Dear colleague,

In the classical electrostatic model of a gate-all-around nanosheet set out below, the threshold spread that errors in gate length and body thickness produce is governed by the scale length $\lambda$, the distance over which the potential of source and drain decays into the channel. If the threshold roll-off is $R=C\,e^{-L/(2\lambda(t))}$ with fixed $C$, small independent errors in the gate length $L$ and the thickness $t$ give the threshold a standard deviation

$$\sigma_V=\frac{R}{2\lambda}\sqrt{\sigma_L^2+\Big(\frac{L}{\lambda}\Big)^2\Big(\frac{d\lambda}{dt}\Big)^2\sigma_t^2}.$$

I derive the exponential law, the function $\lambda(t)$ and this formula from the electrostatics of the sheet. I then derive the terms that the formula leaves out, so that you can see their size for a gate of 14 nm on a body of 5 nm.

## 1. Premises

1. **Body.** The channel is an undoped rectangular body of permittivity $\varepsilon_s$ that fills $|x|\le L/2$, $|y|\le t/2$, $|z|\le W/2$. Current flows along $x$, and $W$ is the width. Mobile charge is left out up to threshold, so the potential $\phi$ obeys Laplace's equation.

2. **Gate.** A gate covers the four side faces over the whole length $L$, across an uncharged oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The oxide is treated at each point as a parallel-plate capacitor: its field is normal to the face, and its corner regions are left out. The gate is at the potential $U=V_G-V_0$, where $V_G$ is the gate voltage and $V_0$ a flat-band offset.

3. **Contacts.** The two end faces are equipotentials at the same value $\phi_S$. The threshold in this letter is therefore the one at vanishing drain voltage.

4. **Threshold.** The device has an n-type channel and is at threshold when the potential at the centre of the body reaches a value $\phi_T$. The difference $B=\phi_S-\phi_T$ is positive and is the electron barrier at threshold, in volts. The quantities $V_0$, $\phi_S$ and $\phi_T$ do not depend on $L$ or $t$.

5. **Errors.** From device to device, length and thickness depart from their nominal values by $\delta L$ and $\delta t$, with zero means and standard deviations $\sigma_L$ and $\sigma_t$. Each body is uniform in thickness, and all other parameters are the same in every device.

I add three more premises where they are needed: a long channel, a fixed prefactor, and small independent errors.

## 2. The scale length

Measure the potential from that of the gate, $\psi=\phi-U$. On a side face with outward normal $\nu$, the outward field is $-\partial\psi/\partial\nu$ in the body and, by premise 2, $\psi/t_{ox}$ in the oxide. The normal displacement is continuous across an uncharged interface, so $-\varepsilon_s\,\partial\psi/\partial\nu=\varepsilon_{ox}\psi/t_{ox}$. The problem to solve is thus

$$\nabla^2\psi=0,\qquad \ell\,\frac{\partial\psi}{\partial\nu}+\psi=0\ \text{ on the sides},\qquad \ell=\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}, \tag{1}$$

with $\psi=\phi_S-U$ on both end faces.

The geometry and the boundary values are even in $x$, $y$ and $z$, so we look for products

$$\cosh(x/\lambda)\,\cos(ky)\,\cos(qz).$$

The Laplacian multiplies such a product by $\lambda^{-2}-k^2-q^2$, which has to vanish. The side condition at $y=t/2$ reads $-\ell k\sin(kt/2)+\cos(kt/2)=0$, or $k\ell\tan(kt/2)=1$. The condition at $z=W/2$ has the same form. With the angles $\theta=kt/2$ and $\chi=qW/2$ they become

$$\theta\tan\theta=\frac{t}{2\ell},\qquad \chi\tan\chi=\frac{W}{2\ell}. \tag{2}$$

On each interval $m\pi<\theta<m\pi+\pi/2$, with $m=0,1,2,\dots$, the function $\theta\tan\theta$ rises monotonically from zero to infinity, and between these intervals it is negative. There is therefore one root $\theta_m$ in each interval, and likewise one root $\chi_n$ for each $n=0,1,2,\dots$. The mode $(m,n)$ has the wave numbers $k_m=2\theta_m/t$ and $q_n=2\chi_n/W$ and the decay length

$$\lambda_{mn}=\big(k_m^2+q_n^2\big)^{-1/2}. \tag{3}$$

The lowest mode has the smallest wave numbers and hence the longest decay length. I call this the scale length, $\lambda=\lambda_{00}$. In this convention the lowest mode varies along the channel as the sum of $e^{x/\lambda}$ and $e^{-x/\lambda}$, with no factor $\pi$ in the exponent. From here on, $k$, $q$ and $\theta$ without an index belong to the lowest mode.

## 3. The roll-off

To meet the condition on the end faces we expand a constant in the transverse modes. By the Sturm–Liouville theorem, the functions $\cos(k_my)$ are orthogonal on $|y|\le t/2$ and complete for even functions there. The two integrals we need are

$$\int_{-t/2}^{t/2}\cos(k_my)\,dy=\frac{2\sin\theta_m}{k_m},\qquad \int_{-t/2}^{t/2}\cos^2(k_my)\,dy=\frac{D_m}{2k_m},$$

where $D_m=2\theta_m+\sin2\theta_m$. Their ratio is the expansion coefficient:

$$1=\sum_m A_m\cos(k_my),\qquad A_m=\frac{4\sin\theta_m}{D_m}. \tag{4}$$

The coefficients $\tilde A_n$ for the width follow on replacing $\theta_m$ by $\chi_n$. Dividing each mode by its value of the hyperbolic cosine at the end faces gives the solution

$$\psi=(\phi_S-U)\sum_{m,n}A_m\tilde A_n\cos(k_my)\cos(q_nz)\,\frac{\cosh(x/\lambda_{mn})}{\cosh u_{mn}},\qquad u_{mn}=\frac{L}{2\lambda_{mn}}.$$

Each term satisfies (1), and at $x=\pm L/2$ the double sum equals 1 by (4). For $\phi_S>U$, the lowest mode has its minimum along the channel and its maximum across the channel at the centre. In that mode the centre is the top of the lowest electron barrier between the contacts, which is why premise 4 places the threshold condition there.

At the centre the potential is

$$\phi_c=U+(\phi_S-U)\,g,\qquad g=\sum_{m,n}g_{mn},\qquad g_{mn}=\frac{A_m\tilde A_n}{\cosh u_{mn}}. \tag{5}$$

The number $g$ is the weight of the contacts in $\phi_c$, and $1-g$ is the weight of the gate. The maximum principle for (1) gives $0<g<1$.

In an infinitely long channel $g$ vanishes, threshold is reached at $U=\phi_T$, and the threshold voltage is $V_{T\infty}=V_0+\phi_T$. Define the roll-off $R$ of a finite channel by

$$V_T=V_{T\infty}-R. \tag{6}$$

At threshold we then have $U=\phi_T-R$ and $\phi_S-U=B+R$. Setting $\phi_c=\phi_T$ in (5) gives $R=(B+R)\,g$, and so

$$R=\frac{B\,g}{1-g}. \tag{7}$$

Now take the **long-channel premise**: we keep the leading term of (7) for large $L$ at fixed cross-section. This involves three steps.

- Relative to the lowest mode, a higher mode in (5) carries the factor $\exp[-\tfrac12L(\lambda_{mn}^{-1}-\lambda^{-1})]$. It tends to zero because $\lambda_{mn}<\lambda$, so $g$ reduces to $g_{00}$.
- With $u=L/(2\lambda)$ we have $1/\cosh u=2e^{-u}/(1+e^{-2u})$, which reduces to $2e^{-u}$.
- Since $g$ tends to zero, the denominator $1-g$ reduces to 1.

What remains is the exponential law

$$R=C\,e^{-L/(2\lambda)},\qquad C=2A_0\tilde A_0\,B. \tag{8}$$

The factor 2 in the exponent arises because the top of the barrier lies a distance $L/2$ from each contact. The factor 2 in $C$ arises because the two contacts contribute equally.

## 4. The response to thickness

The thickness enters $\lambda$ through $k$, while $q$ is set by $W$ and $\ell$ and stays constant. Differentiate the condition $k\tan(kt/2)=1/\ell$ at fixed $\ell$:

$$\tan\theta\,dk+\frac{k}{2\cos^2\theta}\,(t\,dk+k\,dt)=0.$$

Multiplying by $2\cos^2\theta$ and using $kt=2\theta$ gives $(\sin2\theta+2\theta)\,dk+k^2dt=0$, that is,

$$\frac{dk}{dt}=-\frac{k^2}{D_0}. \tag{9}$$

From (3), $d\lambda=-\lambda^3k\,dk$. Therefore

$$\frac{d\lambda}{dt}=\frac{(\lambda k)^3}{2\theta+\sin2\theta}. \tag{10}$$

This slope is positive: a thicker body lets the contacts reach farther into the channel. Its logarithmic form is

$$\gamma=\frac{t}{\lambda}\frac{d\lambda}{dt}=(\lambda k)^2\,\frac{2\theta}{2\theta+\sin2\theta}. \tag{11}$$

Because $\lambda k<1$ and $\sin2\theta>0$, the exponent $\gamma$ lies between 0 and 1.

Two limits check the slope. In a very wide sheet $q\to0$ and $\lambda=1/k=t/(2\theta)$. If also $t\ll\ell$, equation (2) gives $\theta^2\to t/(2\ell)$, so $\lambda\to\sqrt{\ell t/2}$, and (11) gives the matching $\gamma\to1/2$. If instead $t\gg\ell$, then $\theta\to\pi/2$, so $\lambda\to t/\pi$, and (11) gives $\gamma\to1$.

The prefactor $C$ depends on thickness too, through $A_0$. From $\theta=kt/2$ and (9),

$$\frac{d\theta}{dt}=\frac k2-\frac{k\theta}{D_0}=\frac{k\sin2\theta}{2D_0}.$$

From (4), with $dD_0/d\theta=4\cos^2\theta$, we have $d\ln A_0/d\theta=\cot\theta-4\cos^2\theta/D_0$. The product of the two derivatives is

$$\frac{d\ln A_0}{dt}=\frac{k\cos^2\theta\,(2\theta-\sin2\theta)}{D_0^2}. \tag{12}$$

The logarithm of (8) therefore changes with thickness at the rate

$$\frac{\partial\ln R}{\partial t}=\frac{d\ln A_0}{dt}+\frac{L}{2\lambda^2}\frac{d\lambda}{dt}. \tag{13}$$

The first term does not contain $L$, while the second grows in proportion to $L$. The **fixed-prefactor premise** keeps the second term and holds $C$ at its nominal value. By (13), this is again the leading order for a long channel.

## 5. The variance

By (6) and premise 4, a change of the threshold is minus the change of the roll-off. Differentiating (8) at fixed $C$ gives the two sensitivities

$$\frac{\partial V_T}{\partial L}=\frac{R}{2\lambda},\qquad \frac{\partial V_T}{\partial t}=-\frac{R}{2\lambda}\,\kappa,\qquad \kappa=\frac{L}{\lambda}\frac{d\lambda}{dt}. \tag{14}$$

A longer gate raises the threshold and a thicker body lowers it. The pure number $\kappa$ converts a thickness error into the length error that has the same effect: thickening by $\delta t$ acts like shortening by $\kappa\,\delta t$.

The **small-error premise** is that errors beyond a few standard deviations can be left out of the averages, and that $\sigma_L/(2\lambda)$, $\kappa\sigma_t/(2\lambda)$ and $\sigma_t/t$ are much less than 1. The first two measure the change of the exponent in (8), and the third bounds the relative change of $\lambda$, since $\gamma<1$. We keep the linear terms of the Taylor expansion about the nominal device:

$$\delta V_T=\frac{R}{2\lambda}\,(\delta L-\kappa\,\delta t).$$

Here $R$, $\lambda$ and $\kappa$ take their nominal values. The errors have zero means, so $\delta V_T$ has zero mean at this order, and its variance is its mean square. Write the covariance as $\langle\delta L\,\delta t\rangle=\rho\,\sigma_L\sigma_t$, where the brackets denote the average over devices and $\rho$ is the correlation coefficient. Squaring and averaging gives

$$\sigma_V^2=\Big(\frac{R}{2\lambda}\Big)^2\big(\sigma_L^2-2\rho\,\kappa\,\sigma_L\sigma_t+\kappa^2\sigma_t^2\big). \tag{15}$$

For **independent errors** the average of the product is the product of the averages, so $\rho=0$ and

$$\boxed{\;\sigma_V=\frac{R}{2\lambda}\sqrt{\sigma_L^2+\Big(\frac{L}{\lambda}\Big)^2\Big(\frac{d\lambda}{dt}\Big)^2\sigma_t^2}\;} \tag{16}$$

Once (8) is linearised, the averaging uses the first and second moments of the errors. The function $\lambda(t)$ enters (16) through its nominal value and slope, so you may insert either (10) or a slope taken from your own roll-off curves.

Three consequences follow. First, the two errors contribute equally when $\sigma_t=\sigma_L/\kappa$, a condition that does not contain $C$. Second, since $\kappa=\gamma L/t$, the result can be written with relative errors:

$$\frac{\sigma_V}{R}=\frac{L}{2\lambda}\sqrt{\Big(\frac{\sigma_L}{L}\Big)^2+\gamma^2\Big(\frac{\sigma_t}{t}\Big)^2}. \tag{17}$$

With $\gamma<1$, a given percentage error in thickness counts for less than the same percentage error in length. Per nanometre, thickness counts for more whenever $\gamma L>t$. Third, (15) shows that a positive correlation, in which longer gates come with thicker bodies, lowers the variance below (16), and a negative correlation raises it.

## 6. The terms that were left out

We can lift the long-channel and fixed-prefactor premises by differentiating (7) itself. Since $dR/dg=B/(1-g)^2$, the sensitivities are

$$S_L=-\frac{B}{(1-g)^2}\frac{\partial g}{\partial L},\qquad S_t=-\frac{B}{(1-g)^2}\frac{\partial g}{\partial t}. \tag{18}$$

For $L>0$ the terms of (5) and their derivatives fall exponentially with the mode indices, so the series may be differentiated term by term. The steps that led to (10) and (12) hold for every root of (2), with $\theta_m$, $k_m$, $D_m$ and $\lambda_{mn}$ in place of the lowest-mode values. Using $d(1/\cosh u)/du=-\tanh u/\cosh u$, we find

$$\frac{\partial g}{\partial L}=-\sum_{m,n}g_{mn}\frac{\tanh u_{mn}}{2\lambda_{mn}},$$

$$\frac{\partial g}{\partial t}=\sum_{m,n}g_{mn}\Big[\frac{d\ln A_m}{dt}+\frac{L\,\lambda_{mn}k_m^3}{2D_m}\tanh u_{mn}\Big].$$

For small independent errors, the averaging of section 5 then gives

$$\sigma_V^2=S_L^2\sigma_L^2+S_t^2\sigma_t^2, \tag{19}$$

which has (16) as its leading term for a long channel.

We can test the small-error premise separately by averaging the law (8), with fixed $C$, without linearising it. For a Gaussian $\delta L$, completing the square gives $\langle e^{-a\,\delta L}\rangle=e^{a^2\sigma_L^2/2}$ for any constant $a$. If the thickness $t'$ is independent of the length and has the probability density $p(t')$, the moments of the roll-off are

$$\langle R^j\rangle=C^j\int p(t')\,\exp\Big[-\frac{jL}{2\lambda(t')}+\frac{j^2\sigma_L^2}{8\lambda(t')^2}\Big]dt', \tag{20}$$

and the threshold variance is $\langle R^2\rangle-\langle R\rangle^2$.

## 7. A numerical illustration

Take a sheet with a gate length of 14 nm and a thickness of 5 nm. The other parameters are assumed values of a model device: a width of 15 nm, relative permittivities of 12 for the body and 8 for the oxide, an oxide thickness of 1 nm, and a barrier $B$ of 0.2 V. The assumed errors are independent, with $\sigma_L$ = 0.5 nm and $\sigma_t$ = 0.2 nm. All the results below belong to this model.

Equation (1) gives $\ell$ = 1.50 nm, and the lowest roots of (2) are $\theta$ = 1.021 and $\chi_0$ = 1.314. The wave numbers are $k$ = 0.408 nm⁻¹ and $q$ = 0.175 nm⁻¹, so the scale length is $\lambda$ = 2.25 nm and $L/\lambda$ = 6.22. The coefficients $A_0$ = 1.16 and $\tilde A_0$ = 1.24 give $C$ = 0.577 V, and the roll-off (8) is 25.7 mV.

The slope (10) is $d\lambda/dt$ = 0.265, from which $\gamma$ = 0.588 and $\kappa$ = 1.65. In (13), the term that is dropped is 0.0149 nm⁻¹ and the term that is kept is 0.366 nm⁻¹.

The length error alone spreads the threshold by 2.86 mV, and the thickness error alone by 1.88 mV. Added in quadrature according to (16), they give

$\sigma_V$ = **3.42 mV**.

Thickness supplies 30 percent of the variance. It would supply half if $\sigma_t$ were 0.304 nm.

The three small-error parameters are $\sigma_L/(2\lambda)$ = 0.11, $\kappa\sigma_t/(2\lambda)$ = 0.073 and $\sigma_t/t$ = 0.040. With Gaussian errors, and the thickness distribution cut at five standard deviations and renormalised, (20) gives 3.44 mV. Linearising thus changes the spread by less than 2 percent.

For the comparison with the series I sum the six modes with $m\le1$ and $n\le2$, which gives $g$ = 0.121. Adding the modes $(0,3)$ and $(2,0)$ would change $g$ by less than one part in a thousand.

| Quantity | Exponential law, fixed $C$ | Series, (7), (18) and (19) |
|---|---|---|
| $R$ (mV) | 25.7 | 27.7 |
| $\partial V_T/\partial L$ (mV/nm) | 5.71 | 6.78 |
| $\partial V_T/\partial t$ (mV/nm) | −9.41 | −12.1 |
| $\sigma_V$ (mV) | 3.42 | 4.17 |

The series gives a spread that is larger by a factor of 1.22. The factor $(1-g)^{-2}$ in (18), which comes from the reduced weight of the gate, contributes 1.30. The higher modes, the hyperbolic functions and the thickness dependence of the coefficients together contribute the remaining factor of 0.941. For this sheet, then, the long-channel formula (16) gives you 3.42 mV, and the same errors give 4.17 mV once the long-channel and fixed-prefactor premises are lifted.

The plot compares the spread from the series (19) with the long-channel formula (16) as the gate length varies, with $t$ = 5 nm, $\sigma_L$ = 0.5 nm, $\sigma_t$ = 0.2 nm and the other parameters held fixed. Both fall almost exponentially, and the series lies above (16) by a factor that is largest for the shortest gates. The two lower curves are the separate contributions of length and thickness to (16); they cross at $L$ = 21.3 nm, beyond which thickness supplies most of the variance.

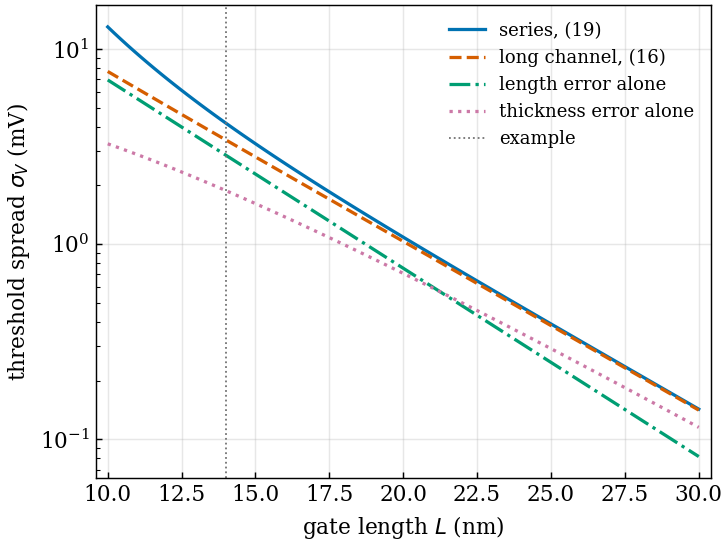

